Question: How much energy does a resonant sinusoidal clock save?

I am modelling an adiabatic power clock. The load is a capacitance C = 20 pF, tuned by an inductor to resonate at f = 100 MHz with quality factor Q = 20. The clock node swings sinusoidally between 0 and V, and I assume V = 0.8 volt. A conventional full-swing driver would lose CV² per cycle on this load. What fraction of that does the resonant clock lose, leaving aside the losses inside the driver that sustains the oscillation? The capacitor holds ½CV² at the top of the swing, so can I put that into the definition of Q as the stored energy?

Answer

No. That substitution treats V as the amplitude of the oscillation, whereas a swing from 0 to V has amplitude V/2, and it makes the loss four times too large. The resonant load dissipates πCV²/(4Q) per cycle, a fraction π/(4Q) of the conventional loss.

Circuit and conventions

Take a single series loop. Starting from ground, it contains an ideal constant bias source V/2, the sustaining driver with voltage e(t), an inductance L, a resistance R, and the load C, whose other plate is grounded. The voltage on the load is v, and the current i = C dv/dt counts as positive when it charges the load. L, R and C are constants, and R represents all the loss in the loop. The driver voltage is sinusoidal with zero mean, and whatever the driver dissipates internally is left out of the count.

The clock runs in the periodic steady state at resonance, with period T = 1/f and

ω = 2πf = 1/√(LC),   Q = ωL/R = 1/(ωRC).   (1)

Your values give L = 127 nH and R = 3.98 Ω. The value of the bias follows from the waveform. The voltages across L and R average to zero over a period, so the mean of v equals the bias, and a sinusoid between 0 and V has the mean V/2.

A sinusoidal current of amplitude I₀ produces the heat E = ½RI₀²T = πRI₀²/ω in each cycle. Define the oscillation energy W as the energy in the inductor at peak current, W = ½LI₀². With Q = ωL/R these two expressions give the energy form of the quality factor:

E = 2πW/Q.   (2)

Let A be the amplitude of v, meaning its largest departure from its mean. Then I₀ = ωCA, and since ω²LC = 1,

W = ½L(ωCA)² = ½CA².   (3)

For comparison, the conventional driver connects the load through a resistive switch first to a supply V and then to ground, and each edge is taken to settle completely. On the rising edge the supply delivers the charge CV at the voltage V, which is the energy CV². Half is stored in the load and half becomes heat. On the falling edge the stored half becomes heat as well. The loss per cycle is

E_conv = CV².   (4)

In this model, with the assumed swing, that is 12.8 pJ per cycle, or a power of 1.28 mW.

The wrong attempt

The following five lines contain one false step, and their result is wrong.

Line 1. By (2), the heat per cycle is E = 2πW/Q.

Line 2. By (3), the oscillation energy is W = ½CA².

Line 3. The clock node rises to V, so the amplitude is A = V.

Line 4. Therefore W = ½CV², and E_wrong = πCV²/Q. (Wrong.)

Line 5. Dividing by (4), the resonant clock loses the fraction π/Q of the conventional loss. (Wrong.)

With your numbers the attempt gives 2.01 pJ per cycle, which is 15.7 % of the conventional loss. This result has the dimension of an energy, falls as 1/Q, and lies below CV² at your Q, so none of these three checks exposes it.

The symptom: twice too much charge

To take the load from 0 to V, the current has to deliver the charge CV during the half period in which it is positive. This follows from i = C dv/dt whatever the values of L, R and Q, so it can be used to test the attempt.

The attempt puts the energy ½CV² into the inductor at peak current. Solving ½LI₀² = ½CV² gives I₀ = V√(C/L) = ωCV, which is 10.1 mA. Integrating over the positive half period, from t = 0 to T/2, gives the charge

Δq = ∫ ωCV sin ωt dt = 2CV.

That is 32 pC, where the specified swing needs 16 pC. The load voltage would change by Δq/C, twice the specified swing. Centred on the bias V/2, it would run from V/2 − V to V/2 + V, that is from −0.40 to 1.2 volts. The attempt describes a clock node that goes below ground and above V in every cycle, which contradicts the premise that it stays between 0 and V.

The faulty line

Line 3 is the false step. The number V is the peak of the voltage measured from ground, and it is also the peak-to-peak swing. The amplitude in (3) is measured from the mean, because it entered through the current C dv/dt, to which a constant offset contributes nothing. The line should read

A = (v_max − v_min)/2 = V/2.

The capacitor does hold ½CV² at the top of the swing, but that energy is not the W of equation (2). To separate the two, write v = V/2 + u, where u is the oscillating part, and expand:

½Cv² = CV²/8 + ½CVu + ½Cu².   (5)

The first term is constant. The second changes at the rate ½CV du/dt = (V/2)i, which is the power delivered by the bias source, so this term passes back and forth between the capacitor and that source. The third term is the one that is exchanged with the inductor.

At the top of the swing u = V/2, and the three terms are CV²/8, CV²/4 and CV²/8. They add up to ½CV², and the oscillation energy is the last of them, a quarter of the total. Line 3 counts all three as oscillation energy.

The mended derivation

The loss can be found directly from the loop equation, without choosing a stored energy. Kirchhoff's voltage law gives

V/2 + e = L di/dt + Ri + v.

With v = V/2 + u and i = C du/dt the bias cancels:

LC d²u/dt² + RC du/dt + u = e.   (6)

Choose t = 0 at the bottom of the swing. The required waveform has u = −(V/2) cos ωt, so

v = (V/2)(1 − cos ωt),   i = (ωCV/2) sin ωt.   (7)

The integral of this current from 0 to T/2 is CV, so the charge test is now passed. At resonance the first and third terms of (6) cancel, and the driver has to supply

e = Ri = (V/(2Q)) sin ωt.   (8)

Its amplitude is 20 mV in this model. Because e = Ri, the power ei from the driver equals the heating Ri² at every instant.

The mean of sin² ωt over a period is ½. Integrating from 0 to T, the heat per cycle is therefore

E = ∫ Ri² dt = R(ωCV/2)²(T/2) = (π/4) ωRC · CV².

By (1), ωRC = 1/Q, which gives

E = πCV²/(4Q),   E/E_conv = π/(4Q).   (9)

The energy saved per cycle is CV²[1 − π/(4Q)], which is positive for Q > π/4.

The work of the sources agrees with (9). The bias source does no net work in a cycle, since the net charge through it is zero. The driver does the work (V/(2Q))(ωCV/2)(T/2) = πCV²/(4Q). Lines 1 and 2 of the attempt also give this result once they are fed A = V/2: then W = CV²/8, and 2πW/Q = πCV²/(4Q).

Equation (9) rests on a constant L, R and C in series, an ideal bias source, and a sinusoidal drive at resonance in the steady state. No expansion in 1/Q was used. It counts the heat in R and excludes the internal losses of the sustaining driver.

Where the ½CV² goes

Equation (7) lets us follow the energy through the falling half of the cycle. The driver covers the heat at each instant, so the capacitor, the inductor and the bias source keep a constant total among themselves. By the time the node has fallen from V to v, the charge C(V − v) has been pushed back into the bias source, which has absorbed the energy (V/2)C(V − v).

At the top, v = V: the capacitor holds CV²/2, the inductor holds nothing, and the bias source has absorbed nothing yet.

At the midpoint, v = V/2: the capacitor holds CV²/8, the inductor holds CV²/8, and the bias source has absorbed CV²/4.

At the bottom, v = 0: the capacitor and the inductor hold nothing, and the bias source has absorbed CV²/2.

The total is ½CV² at each stage. The current has its largest magnitude at the midpoint, so the most the inductor holds is CV²/8. On the rising half the bias source returns what it absorbed.

A check that uses no amplitude

In one cycle the charge CV passes through R into the load and then out again, so the mean magnitude of the current is 2CV/T. A current of constant magnitude, which would move v in linear ramps between 0 and V, would produce in the same R the heat

E_ramp = R(2CV/T)²T = 4RC²V²/T = 2CV²/(πQ),

where the last step uses RC = T/(2πQ). Here that is 0.407 pJ.

A sinusoidal current has the mean square I₀²/2 and the mean magnitude 2I₀/π. Its mean square thus exceeds the square of its mean magnitude by the factor π²/8 = 1.23, in which I₀ has cancelled. For the same transported charge the sinusoid must therefore dissipate

(π²/8) · 2CV²/(πQ) = πCV²/(4Q),

in agreement with (9). The wrong attempt would need this factor to be π²/2 = 4.93, which no sinusoid can provide.

The size of the error

The slip doubles the amplitude and with it the current. The heat is quadratic in the current, so

E_wrong/E = (πCV²/Q)/(πCV²/(4Q)) = 4,

whatever the values of C, V, f and Q. For your load, frequency and Q, with the assumed swing, the model gives:

Amplitude: wrong 0.80 volt, mended 0.40 volt.

Peak current: wrong 10.1 mA, mended 5.03 mA.

Oscillation energy W: wrong 6.40 pJ, mended 1.60 pJ.

Heat per cycle: wrong 2.01 pJ, mended 0.503 pJ.

Dissipated power: wrong 0.201 mW, mended 0.0503 mW.

Fraction of the conventional loss: wrong 15.7 %, mended 3.93 %.

Saving: wrong 84.3 %, mended 96.1 %.

The last two entries depend on Q alone, so they do not rest on the assumed value of V. The resonant clock cuts the loss by the factor 4Q/π = 25.5, where the attempt predicts Q/π = 6.37. The attempt understates the saving by 11.8 percentage points and overstates the power by 0.151 mW.

If you sized the resonator from the wrong formula, you would conclude that bringing the loss down to 3.93 % of CV² takes Q = 80, which means reducing the series resistance to 0.995 Ω. By (9), your resonator reaches that figure with Q = 20 and R = 3.98 Ω.

The wrong loss fraction π/Q and the mended one π/(4Q) run as parallel lines when plotted against Q on logarithmic axes, a factor of four apart whatever the values of C, V and f. The mended line crosses the level of 3.93 % at your Q = 20, while the wrong line comes down to it only at Q = 80.

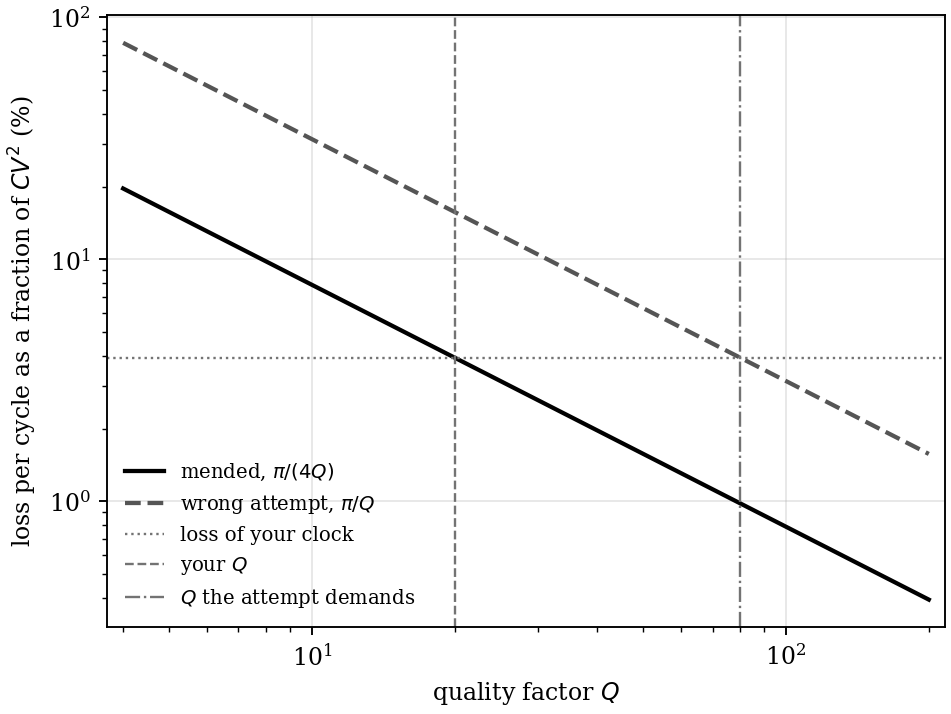

